# The threshold radius for dopant trapping at the surface of a nanowire

## Premises

A long straight wire of radius $a$ is enclosed by an oxide. Its interior, the *core*, holds mobile dopant atoms at a concentration $C$.

1. The interface does not move and carries $N_s$ identical traps per unit area. Each trap holds at most one dopant atom, and the traps do not interact. The occupied fraction is $\theta$.
2. Moving an atom from a core site into a trap lowers the free energy, mixing entropy apart, by the binding energy $E_b>0$.
3. The core has $N_L$ equivalent sites per unit volume. The dopant is an ideal dilute solute, $C\ll N_L$, with a constant diffusivity $D$. It feels no electric field and forms no clusters.
4. The oxide takes up no dopant and the ends of the wire are closed. The *mean total doping* $N_t$ is the number of dopant atoms, trapped ones included, divided by the volume of the wire.
5. The temperature $T$ is uniform, and the wire is long enough for the numbers of atoms and sites to be large. Concentrations are averages that depend on the distance $r$ from the axis and the time $t$, and on no other coordinate.

## Problem 1. Where the saturating factor comes from

*Find the fraction of traps that are occupied in equilibrium with a core concentration $C$.*

**Solution.**

*The entropy of filling.* Let $M$ equivalent sites be filled to a fraction $p$. There are $\binom{M}{pM}$ arrangements, and by Stirling's formula they contribute the free energy

$$Mk_BT\,[\,p\ln p+(1-p)\ln(1-p)\,].$$

Its derivative with respect to the number of atoms, $pM$, is $k_BT\ln[p/(1-p)]$.

*Two sets of sites.* In the core $p=C/N_L$, and at the interface $p=\theta$. With the energy of an atom on a core site as zero, the chemical potentials are

$$\mu_{\rm core}=k_BT\ln\frac{C}{N_L-C},\qquad \mu_{\rm trap}=-E_b+k_BT\ln\frac{\theta}{1-\theta}.$$

The free energy is least when moving one atom between the two sets leaves it unchanged, that is, when the potentials are equal:

$$\frac{\theta}{1-\theta}=\frac{C}{N_L-C}\,e^{E_b/k_BT}.$$

*Where diluteness enters.* Replacing $N_L-C$ by $N_L$ lowers the right side by the fraction $C/N_L$, which is small by premise 3. The factor $1-\theta$ on the left is kept, since the traps may fill. This gives the Langmuir isotherm

$$\theta=\frac{C}{C+C_0},\qquad C_0=N_L\,e^{-E_b/k_BT}.\tag{1}$$

*What $C_0$ means.* It is the core concentration at which half of the traps are full. Tighter binding or a lower temperature makes it smaller. It contains neither $N_s$ nor $a$.

## Problem 2. Why one concentration describes the core, and where the factor of two comes from

*Starting from radial diffusion, find the conserved quantity and the equilibrium relation between $N_t$ and $C$.*

**Solution.**

*The equations.* In the core, Fick's law and conservation of atoms give

$$\frac{\partial C}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial C}{\partial r}\right).\tag{2}$$

The flux is counted positive outward. Whatever reaches $r=a$ enters the traps, so

$$N_s\frac{d\theta}{dt}=-D\left.\frac{\partial C}{\partial r}\right|_{r=a}.\tag{3}$$

*The conserved quantity.* The average of $C$ over the cross-section is $\bar C=(2/a^2)\int_0^a C\,r\,dr$. Multiply (2) by $2r/a^2$, integrate, and use (3):

$$\frac{d\bar C}{dt}=\frac{2D}{a}\left.\frac{\partial C}{\partial r}\right|_{r=a}=-\frac{2N_s}{a}\frac{d\theta}{dt}.$$

Hence $\bar C+(2N_s/a)\theta$ is constant in time. It counts the free and the trapped atoms per unit volume, so it equals $N_t$.

*The flat profile.* In a steady state (2) makes $r\,\partial C/\partial r$ a constant. A nonzero constant would give a term in $\ln r$, which diverges on the axis. The constant is therefore zero, and $C$ is uniform: at equilibrium the traps lower the concentration on the axis as much as next to the wall. With $\bar C=C$ and (1),

$$\boxed{N_t=C+\frac{2N_s}{a}\,\frac{C}{C+C_0}}\tag{4}$$

*The factor of two.* For a cross-section of area $A$ and perimeter $P$, the number of traps per unit volume is $N_sP/A$. A circle has $P/A=2\pi a/\pi a^2=2/a$. In terms of the diameter $d$, the coefficient in (4) is thus $4N_s/d$. For another shape with uniform $C$, equation (4) holds with $2/a$ replaced by $P/A$.

## Problem 3. Which root to take

*Solve (4) for $C$, and show that the core concentration rises with the radius at fixed $N_t$.*

**Solution.**

*Two parameters suffice.* Define

$$a_c=\frac{2N_s}{N_t},\qquad s=\frac{a_c}{a},\qquad \varepsilon=\frac{C_0}{N_t},\qquad c=\frac{C}{N_t}.$$

Here $s$ is the number of traps per dopant atom, and $a_c$ is the radius at which the two numbers are equal. The quantity $c$ is the fraction of the dopant left in the core. Equation (4) becomes $1=c+s\theta$ with $\theta=c/(c+\varepsilon)$. Multiplying by $c+\varepsilon$ and rearranging gives

$$c\,(c+s-1)=\varepsilon\,(1-c).\tag{5}$$

*The choice of sign.* Equation (5) is the quadratic $c^2+(s+\varepsilon-1)c-\varepsilon=0$. The product of its roots is $-\varepsilon$, so one root is positive and the other negative. The polynomial equals $-\varepsilon$ at $c=0$ and $s$ at $c=1$, so the positive root lies between 0 and 1. It is

$$c=\tfrac12\left[\,1-s-\varepsilon+\sqrt{(1-s-\varepsilon)^2+4\varepsilon}\,\right].\tag{6}$$

*The trend with radius.* Differentiate $1=c+s\theta$ at fixed $\varepsilon$:

$$\frac{dc}{ds}=-\frac{\theta}{1+\beta},\qquad \beta=s\frac{d\theta}{dc}=\frac{s\varepsilon}{(c+\varepsilon)^2}.\tag{7}$$

The derivative is negative, and $s$ falls as $a$ grows, so $C$ rises with $a$. The number $\beta$ is the ratio in which a small addition of dopant divides between traps and core.

## Problem 4. What "strong traps" and "nearly undoped" mean

*Find the limit of (6) as $\varepsilon\to0$, and bound the difference between $c$ and that limit.*

**Solution.**

*The threshold comes from an absolute value.* As $\varepsilon\to0$ the square root in (6) tends to $|1-s|$. The bracket then vanishes for $s\ge1$ and equals $2(1-s)$ for $s<1$:

$$\boxed{C\to\begin{cases}0,& a\le a_c,\\[2pt] N_t-\dfrac{2N_s}{a},& a>a_c,\end{cases}\qquad a_c=\frac{2N_s}{N_t}}\tag{8}$$

Below $a_c$ there are more traps than atoms, and the traps take up the dopant. Above $a_c$ the traps fill, and the surplus stays in the core. The binding energy does not appear in $a_c$, because the threshold is a matter of counting.

*Below the threshold.* For $s>1$, equation (5) gives $c(s-1)<c(c+s-1)<\varepsilon$, so

$$C<C_0\,\frac{a}{a_c-a}.\tag{9}$$

Since $c/\varepsilon=(1-c)/(c+s-1)$ tends to $1/(s-1)$ as $\varepsilon\to0$, the bound is also the leading term of $C$. In this limit the occupancy is $\theta=1/s=a/a_c$, and (9) is the concentration that the isotherm requires for that occupancy. "Nearly undoped" thus means that the scale of $C$ is $C_0$ in place of $N_t$.

*Above the threshold.* For $s<1$ put $\delta=c-(1-s)$. Equation (5) reads $c\,\delta=\varepsilon(1-c)$, so $\delta$ is positive. Then $c>1-s$ and $1-c<s$, whence $\delta<\varepsilon s/(1-s)$, or

$$0<C-\left(N_t-\frac{2N_s}{a}\right)<C_0\,\frac{a_c}{a-a_c}.\tag{10}$$

The excess equals $(2N_s/a)(1-\theta)$, the number of empty traps per unit volume.

*One bound for all radii.* The right sides of (9) and (10) diverge at $a_c$. To cover that point as well, let $\delta=c-\max(0,1-s)$. One of the two factors on the left of (5) equals $\delta$, and the other is at least as large. Therefore $\delta^2<\varepsilon$, and

$$0<C-\max\left(0,\;N_t-\frac{2N_s}{a}\right)<\sqrt{C_0N_t}.\tag{11}$$

The error of (8), as a fraction of $N_t$, is below $\sqrt\varepsilon$ at every radius. "Strong traps" means $C_0\ll N_t$, a condition on doping and temperature as well as on $E_b$.

*The opposite case.* If $C_0\gg N_t$, then also $C_0\gg C$, and (1) reduces to $\theta=C/C_0$. Equation (4) gives $c=1/[1+2N_s/(aC_0)]$. This is smooth in $a$ and independent of $N_t$, so the threshold (8) requires traps that can saturate.

## Problem 5. How sharp the corner is, and how slowly the doping recovers

*Find $C$ at $a=a_c$, the shape of the crossover for strong traps, and the radius at which the core keeps a chosen fraction of the dopant.*

**Solution.**

*At the threshold.* For $s=1$, equation (6) gives $c=\tfrac12\left(\sqrt{\varepsilon^2+4\varepsilon}-\varepsilon\right)$, with leading term $\sqrt\varepsilon$. Thus

$$C(a_c)\simeq\sqrt{C_0N_t}\qquad(C_0\ll N_t).\tag{12}$$

The concentration at the threshold is the geometric mean of $C_0$ and $N_t$. It approaches the bound in (11), so that bound cannot be lowered by a constant factor.

*Magnifying the corner.* Put $c=\sqrt\varepsilon\,g$ and $1-s=\sqrt\varepsilon\,u$. Equation (5) becomes $g(g-u)=1-\sqrt\varepsilon\,g$. At fixed $u$ and $\varepsilon\to0$ the last term drops out, leaving

$$g(u)=\tfrac12\left(u+\sqrt{u^2+4}\right).\tag{13}$$

The excess of $g$ over the corner $\max(0,u)$ is 1 at $u=0$ and $\sqrt2-1$ at $u=\pm2$. Take these two points as the edges of the crossover. For $\varepsilon<1/4$ they lie at

$$a_\pm=\frac{a_c}{1\mp2\sqrt\varepsilon},\tag{14}$$

and to leading order the width is $a_+-a_-=4\sqrt\varepsilon\,a_c$. At given $N_t$, the number of traps fixes the position of the threshold, and their strength, through $\varepsilon$, fixes its relative width $(a_+-a_-)/a_c$.

*The recovery.* Solving (5) for $s$ gives the radius at which the core keeps the fraction $c$:

$$a=a_c\,\frac{c}{(1-c)(c+\varepsilon)}.\tag{15}$$

For $\varepsilon\ll c$ this is $a_c/(1-c)$. The core keeps half of the dopant at twice $a_c$ and nine tenths at ten times $a_c$, since the loss to full traps falls as $1/a$.

## Problem 6. What has to be held fixed

*Equation (8) compares wires of equal $N_t$. Compare instead wires that have received equal doses per unit surface area, and then wires in equilibrium with a common source.*

**Solution.**

*Equal dose.* Let a predeposition put $Q$ atoms per unit area through the cylindrical surface. The wire is then sealed and driven in to equilibrium. The count of Problem 2 gives $N_t=2Q/a$, so

$$s=\frac{N_s}{Q},\qquad \varepsilon=\frac{aC_0}{2Q}.$$

The radius has cancelled from $s$. For $aC_0\ll2Q$, equation (8) becomes

$$C\to\frac{2}{a}\max(0,\;Q-N_s).\tag{16}$$

The threshold is now a dose, $Q=N_s$, common to all such radii. Above it the thinner wire has the higher core concentration.

*Common source.* Replace the closed boundary of premise 4 by contact with a source that fixes the chemical potential of the dopant. By Problem 1 this fixes $C$ and $\theta$, whatever the radius. Equation (4) still holds, but now it gives $N_t$, which exceeds $C$ by a term proportional to $1/a$. The source supplies the atoms that the traps take, and the core has no threshold.

## Problem 7. How fast the equilibrium is approached

*Return to the closed wire. Assume that exchange at the interface is fast, so that $\theta$ follows $C(a,t)$ according to (1). Find the longest decay time of a small radial departure from equilibrium.*

**Solution.**

*Linearising.* Write $C(r,t)=C_e+f(r)e^{-\lambda t}$, where $C_e$ is the equilibrium value from (6). To first order in $f$, the occupancy departs from its equilibrium value by $\kappa f(a)e^{-\lambda t}$, with $\kappa=C_0/(C_e+C_0)^2$. Equations (2) and (3) become

$$-\lambda f=\frac{D}{r}(rf')',\qquad Df'(a)=\lambda N_s\kappa f(a).\tag{17}$$

*No mode grows or oscillates.* Multiply the first equation by $r$ and by the complex conjugate of $f$, integrate by parts, and insert the second:

$$\lambda\left[\int_0^a|f|^2r\,dr+aN_s\kappa|f(a)|^2\right]=D\int_0^a|f'|^2r\,dr.$$

Hence $\lambda$ is real and not negative. The value $\lambda=0$ belongs to a constant $f$, which would change $N_t$ and is excluded by premise 4.

*The modes.* The solution that is finite on the axis is the Bessel function $f=J_0(qr/a)$, with $\lambda=Dq^2/a^2$. Use $J_0'=-J_1$, and note that $2N_s\kappa/a$ is the $\beta$ of (7). The boundary condition becomes

$$2J_1(q)+\beta\,q\,J_0(q)=0.\tag{18}$$

*Locating the first root.* The first positive zeros of $J_0$ and $J_1$ are $z_0$ = 2.405 and $z_1$ = 3.832. For $0<q\le z_0$ the left side of (18) is positive. At $z_1$ it is negative, because $J_0(z_1)<0$. The smallest positive root $q_1$ lies between them, and the longest decay time obeys

$$\tau=\frac{a^2}{Dq_1^2},\qquad \frac{a^2}{Dz_1^2}<\tau<\frac{a^2}{Dz_0^2}.\tag{19}$$

*The threshold appears here too.* Let $\varepsilon\to0$. Below $a_c$, the leading term from (9) gives $\beta\simeq(s-1)^2/(s\varepsilon)\to\infty$, so $q_1\to z_0$: the partly empty traps act as an absorbing wall. Above $a_c$, one has $\beta\simeq s\varepsilon/(1-s)^2\to0$, so $q_1\to z_1$: the full traps act as a reflecting wall.

## Problem 8. Arsenic at the interface between a silicon nanowire and its oxide

*Model oxide-clad silicon wires by premises 1 to 5. Each contains arsenic at $N_t$ = 10¹⁹ cm⁻³ and is annealed to equilibrium at 1200 K. Take the following assumed parameters:*

- *trap density $N_s$ = 10¹³ cm⁻²;*
- *binding energy $E_b$ = 1.5 eV;*
- *site density $N_L$ = 5 × 10²² cm⁻³;*
- *diffusivity $D$ = 10⁻¹⁵ cm²/s.*

*Find the threshold radius, the core concentration and the decay time for a range of radii. Repeat the concentrations for a weaker assumed binding energy of 1.0 eV. Then find the total doping that gives a core concentration of 5 × 10¹⁸ cm⁻³ in a wire of radius 10 nm.*

**Solution.** All results below rest on the assumed parameters and are those of the model.

*The conditions first.* The ratio $C/N_L$ is less than $N_t/N_L$ = 2.0 × 10⁻⁴, so the core is dilute. Equation (1) gives $C_0$ = 2.51 × 10¹⁶ cm⁻³ and $\varepsilon$ = 0.00251. The traps are strong: by (11), the limit (8) is off by less than 5.0 % of $N_t$, to the figures shown, at any radius.

*The threshold.* The numbers of traps and arsenic atoms are equal at

$a_c=2N_s/N_t$ = 20 nm.

By (14) the crossover extends from 18.2 nm to 22.2 nm.

*The values.* In the table, $C$ comes from (6), $\theta$ from (1), the limit from (8), and $\tau$ from (18) and (19). The last column is for the weaker binding.

| $a$ (nm) | $\theta$ | $C$ (cm⁻³) | Limit (cm⁻³) | $\tau$ (s) | $C$, weaker traps (cm⁻³) |
|---|---|---|---|---|---|
| 5 | 0.250 | 8.35 × 10¹⁵ | 0 | 43.2 | 9.26 × 10¹⁷ |
| 10 | 0.499 | 2.50 × 10¹⁶ | 0 | 172 | 2.07 × 10¹⁸ |
| 20 | 0.951 | 4.88 × 10¹⁷ | 0 | 454 | 4.26 × 10¹⁸ |
| 40 | 0.995 | 5.02 × 10¹⁸ | 5.00 × 10¹⁸ | 1100 | 6.62 × 10¹⁸ |
| 100 | 0.997 | 8.01 × 10¹⁸ | 8.00 × 10¹⁸ | 6820 | 8.54 × 10¹⁸ |

*Reading the rows.* At 10 nm the core keeps 0.250 % of the arsenic, and its concentration lies just under the bound (9), 2.51 × 10¹⁶ cm⁻³. At the threshold, the estimate (12) gives 5.01 × 10¹⁷ cm⁻³, which is 2.5 % above the tabulated value. At 40 nm the core exceeds $N_t-2N_s/a$ by 2.48 × 10¹⁶ cm⁻³, within the bound (10). By (15), the core keeps nine tenths of the arsenic at a radius of 199 nm.

*The times.* For the two wires below the threshold, $\tau$ is within one per cent of the absorbing-wall value $a^2/(Dz_0^2)$. For the widest wire it is within one per cent of the reflecting-wall value $a^2/(Dz_1^2)$.

*The weaker traps.* These have the same $a_c$, but $\varepsilon$ = 0.316. Going from 10 nm to 40 nm now raises $C$ by a factor of 3.19, against 201 for the strong traps.

The radius $a$ is varied in the figure, which shows $C$ from (6) for both binding energies, together with the limit (8), at fixed $N_t$ = 10¹⁹ cm⁻³, $N_s$ = 10¹³ cm⁻² and $T$ = 1200 K. For $E_b$ = 1.5 eV the curve follows the limit closely and only rounds its corner at $a_c$ = 20 nm, whereas for 1.0 eV it rises through $a_c$ with no sign of a threshold. In wide wires both curves approach $N_t$ slowly, since the loss to the traps falls as $1/a$.

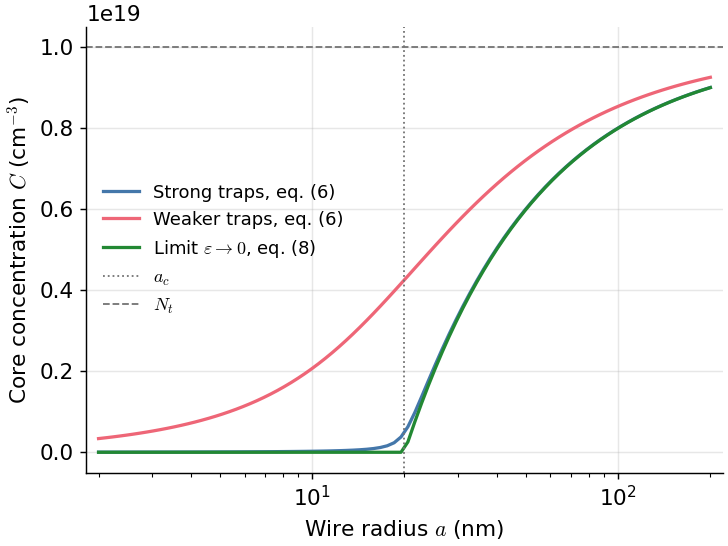

*The doping required.* For a prescribed $C$, equation (4) gives $N_t$ directly. With the strong traps, a core concentration of 5 × 10¹⁸ cm⁻³ at a radius of 10 nm requires $N_t$ = 2.49 × 10¹⁹ cm⁻³. Of this arsenic, 79.9 % sits at the oxide interface, where it fills 99.5 % of the traps.